## Stress exponent and coarsening rate from one creep test

In the model below, particles that resist dislocation motion coarsen during a creep test, and the creep rate rises at constant stress. The curvature of the strain record therefore carries information on the stress exponent. The problem below extracts it, together with the coarsening constant and the initial creep rate.

### Problem

A model joint of SAC305 solder, strengthened by Ag₃Sn particles, creeps at 125 °C under constant stress. The readings were made for this exercise and rounded as data are. Strain is counted from $t=0$; the standard errors include rounding, and the errors of the four readings are independent.

| Time | Mean particle radius (nm) | Creep strain (%) |
|---|---|---|
| $0$ | $r_0$ = 205 ± 4 | 0 |
| $t_1=t_2/2$ | not measured | $\varepsilon_1$ = 0.254 ± 0.003 |
| $t_2$ = 3.6 × 10⁶ s | $r_2$ = 304 ± 5 | $\varepsilon_2$ = 0.927 ± 0.005 |

Find the coarsening constant $k$, the stress exponent $n$ and the initial creep rate $\dot\varepsilon_0$, with their standard errors.

### Model

Three premises are used.

1. The mean radius obeys $r^3=r_0^3+kt$ at fixed particle volume fraction.
2. The particle arrangement stays geometrically similar, so the spacing is proportional to $r$. With an Orowan stress inversely proportional to the spacing, $\sigma_{\rm Or}\propto 1/r$.
3. The creep rate is proportional to $(\sigma/\sigma_{\rm Or})^n$, with a constant prefactor and $n>0$.

At constant $\sigma$ these give

$$\dot\varepsilon=\dot\varepsilon_0\left(\frac{r}{r_0}\right)^n=\dot\varepsilon_0\left(1+\frac{kt}{r_0^3}\right)^{n/3}.$$

Integration from $0$ to $t$ yields

$$\varepsilon(t)=\dot\varepsilon_0\,\frac{r_0^3}{k}\,\frac{3}{n+3}\left[\left(1+\frac{kt}{r_0^3}\right)^{(n+3)/3}-1\right].$$

### Inversion

The two radii give the coarsening constant directly:

$$k=\frac{r_2^3-r_0^3}{t_2}.$$

Its value is 5.41 nm³/s. Now define

$$u=\left(\frac{r_2}{r_0}\right)^3=1+\frac{kt_2}{r_0^3},\qquad w=\frac{1+u}{2},\qquad p=1+\frac n3 .$$

Here $w$ is the value of $1+kt/r_0^3$ at half time. The readings give $u$ = 3.26 and $w$ = 2.13. In the ratio of the strains, $\dot\varepsilon_0$ cancels:

$$\rho=\frac{\varepsilon_2}{\varepsilon_1}=\frac{u^p-1}{w^p-1}.$$

This equation has one solution for each $\rho>2$. To see this, write

$$\rho-1=\frac{\int_w^u s^{p-1}\,ds}{\int_1^w s^{p-1}\,ds}.$$

The derivative of $\ln(\rho-1)$ with respect to $p$ is the average of $\ln s$ over $[w,u]$ minus its average over $[1,w]$, both with weight $s^{p-1}$. The first average exceeds $\ln w$ and the second lies below it, so $\rho$ increases with $p$. At $p=1$, which means $n=0$, $\rho=2$; as $p\to\infty$, $\rho$ grows without bound.

The measured ratio is $\rho$ = 3.65. The numerical root is $p$ = 2.83, hence $n=3(p-1)$ = 5.50. The later strain then fixes the initial rate:

$$\dot\varepsilon_0=\frac{\varepsilon_2}{t_2}\,\frac{p(u-1)}{u^p-1}.$$

Its value is 6.01 × 10⁻¹⁰ s⁻¹. By $t_2$ the creep rate has risen by the factor $u^{n/3}$ = 8.72.

The creep curve for the inferred $n$ is compared with those for $n=3$ and $n=9$, with the radii fixed at $r_0$ = 205 nm and $r_2$ = 304 nm and $\dot\varepsilon_0$ chosen in each case to give the measured $\varepsilon_2$. The larger the exponent, the smaller the strain at half time; of the three curves, only the one for the inferred $n$ passes through the reading $\varepsilon_1$.

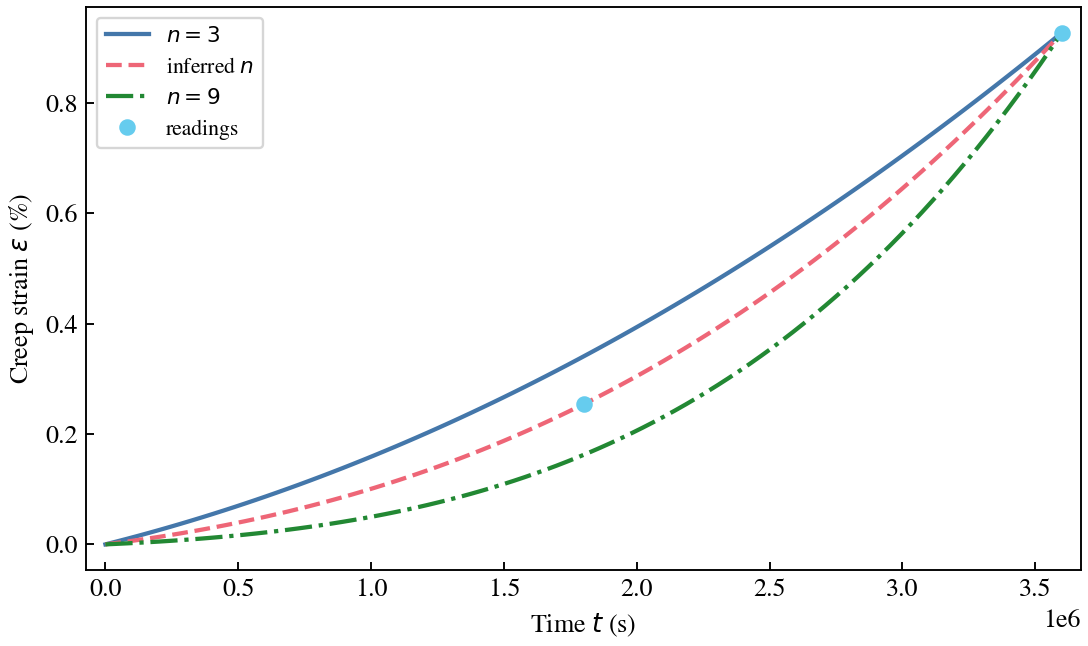

### How the errors carry through

All error formulas are of first order in the errors of the readings. For the coarsening constant,

$$\delta k=\frac{3\left(r_2^2\,\delta r_2-r_0^2\,\delta r_0\right)}{t_2},\qquad
s_k=\frac{3}{t_2}\sqrt{r_2^4s_{r_2}^2+r_0^4s_{r_0}^2},$$

where $s$ denotes a standard error. This gives $s_k$ = 0.41 nm³/s.

For $n$, differentiate $\ln\rho$ with respect to both $p$ and $u$, remembering that $dw/du=1/2$. With

$$G(x)=\frac{x^p\ln x}{x^p-1},\qquad H(x)=\frac{p\,x^{p-1}}{x^p-1},$$

the result is

$$\delta\ln\rho=A\,\delta p+B\,\delta u,\qquad A=G(u)-G(w),\qquad B=H(u)-\tfrac12H(w).$$

The radii enter through $\delta u=3u\,q$, where $q=\delta\ln r_2-\delta\ln r_0$. Therefore

$$\delta n=3\,\delta p=\frac3A\left(\delta\ln\varepsilon_2-\delta\ln\varepsilon_1-3uB\,q\right).$$

For the initial rate,

$$\delta\ln\dot\varepsilon_0=\delta\ln\varepsilon_2+C\,\delta p+D\,\delta u,\qquad C=\frac1p-G(u),\qquad D=\frac1{u-1}-H(u).$$

Here $\delta p$ and $\delta u$ share the error of the radii. Substituting $\delta p$ expresses everything through independent errors:

$$\delta\ln\dot\varepsilon_0=-\frac CA\,\delta\ln\varepsilon_1+\left(1+\frac CA\right)\delta\ln\varepsilon_2+3u\left(D-\frac{BC}{A}\right)q .$$

The coefficients at the inferred parameters are:

| Error | Coefficient in $\delta n$ | Coefficient in $\delta\ln\dot\varepsilon_0$ |
|---|---|---|
| $\delta\ln\varepsilon_1$ | −8.15 | 2.37 |
| $\delta\ln\varepsilon_2$ | 8.15 | −1.37 |
| $q$ | −11.7 | −1.07 |

The relative standard errors of the strains are 1.18 % and 0.539 %. The standard error of $q$ follows from

$$s_q^2=\left(\frac{s_{r_0}}{r_0}\right)^2+\left(\frac{s_{r_2}}{r_2}\right)^2,$$

which gives $s_q$ = 0.0255. Multiplying each coefficient by its standard error, adding the squares and taking the square root gives $s_n$ = 0.32 and a relative standard error of 4.0 % for $\dot\varepsilon_0$.

The radii supply 89 % of the variance of $n$. More precise radii therefore reduce $s_n$ more than the same fractional reduction of both strain errors.

In $\dot\varepsilon_0$ the radius error acts along two paths. The direct term $D$ is negative, while the term through $p$, $-BC/A$, is positive, so the two partly cancel. Treating the errors of $p$, $u$ and $\varepsilon_2$ as independent would miss this and give 15 % instead of 4.0 %.

The inferred $n$ and $\ln\dot\varepsilon_0$ are also correlated. Their covariance is the sum, over the three rows of the table, of the product of the two coefficients and the variance of that row's error. Division by both standard errors gives a correlation coefficient of 0.41, which belongs in any prediction that uses both parameters.

### Answer

| Parameter | Value | Standard error |
|---|---|---|
| $k$ (nm³/s) | 5.41 | 0.410 |
| $n$ | 5.50 | 0.317 |
| $\dot\varepsilon_0$ (s⁻¹) | 6.01 × 10⁻¹⁰ | 2.39 × 10⁻¹¹ |

Together with $r_0$, these are four parameters determined by four readings. For $r_2>r_0$ the premises require $\rho>2$, which the readings satisfy. Any readings that meet this condition are fitted without residual, so beyond it these data do not test the three premises. In particular, $n$ is a stress exponent inferred at a single stress: its meaning rests on the premise that particle radius and applied stress enter the creep rate through $\sigma/\sigma_{\rm Or}$.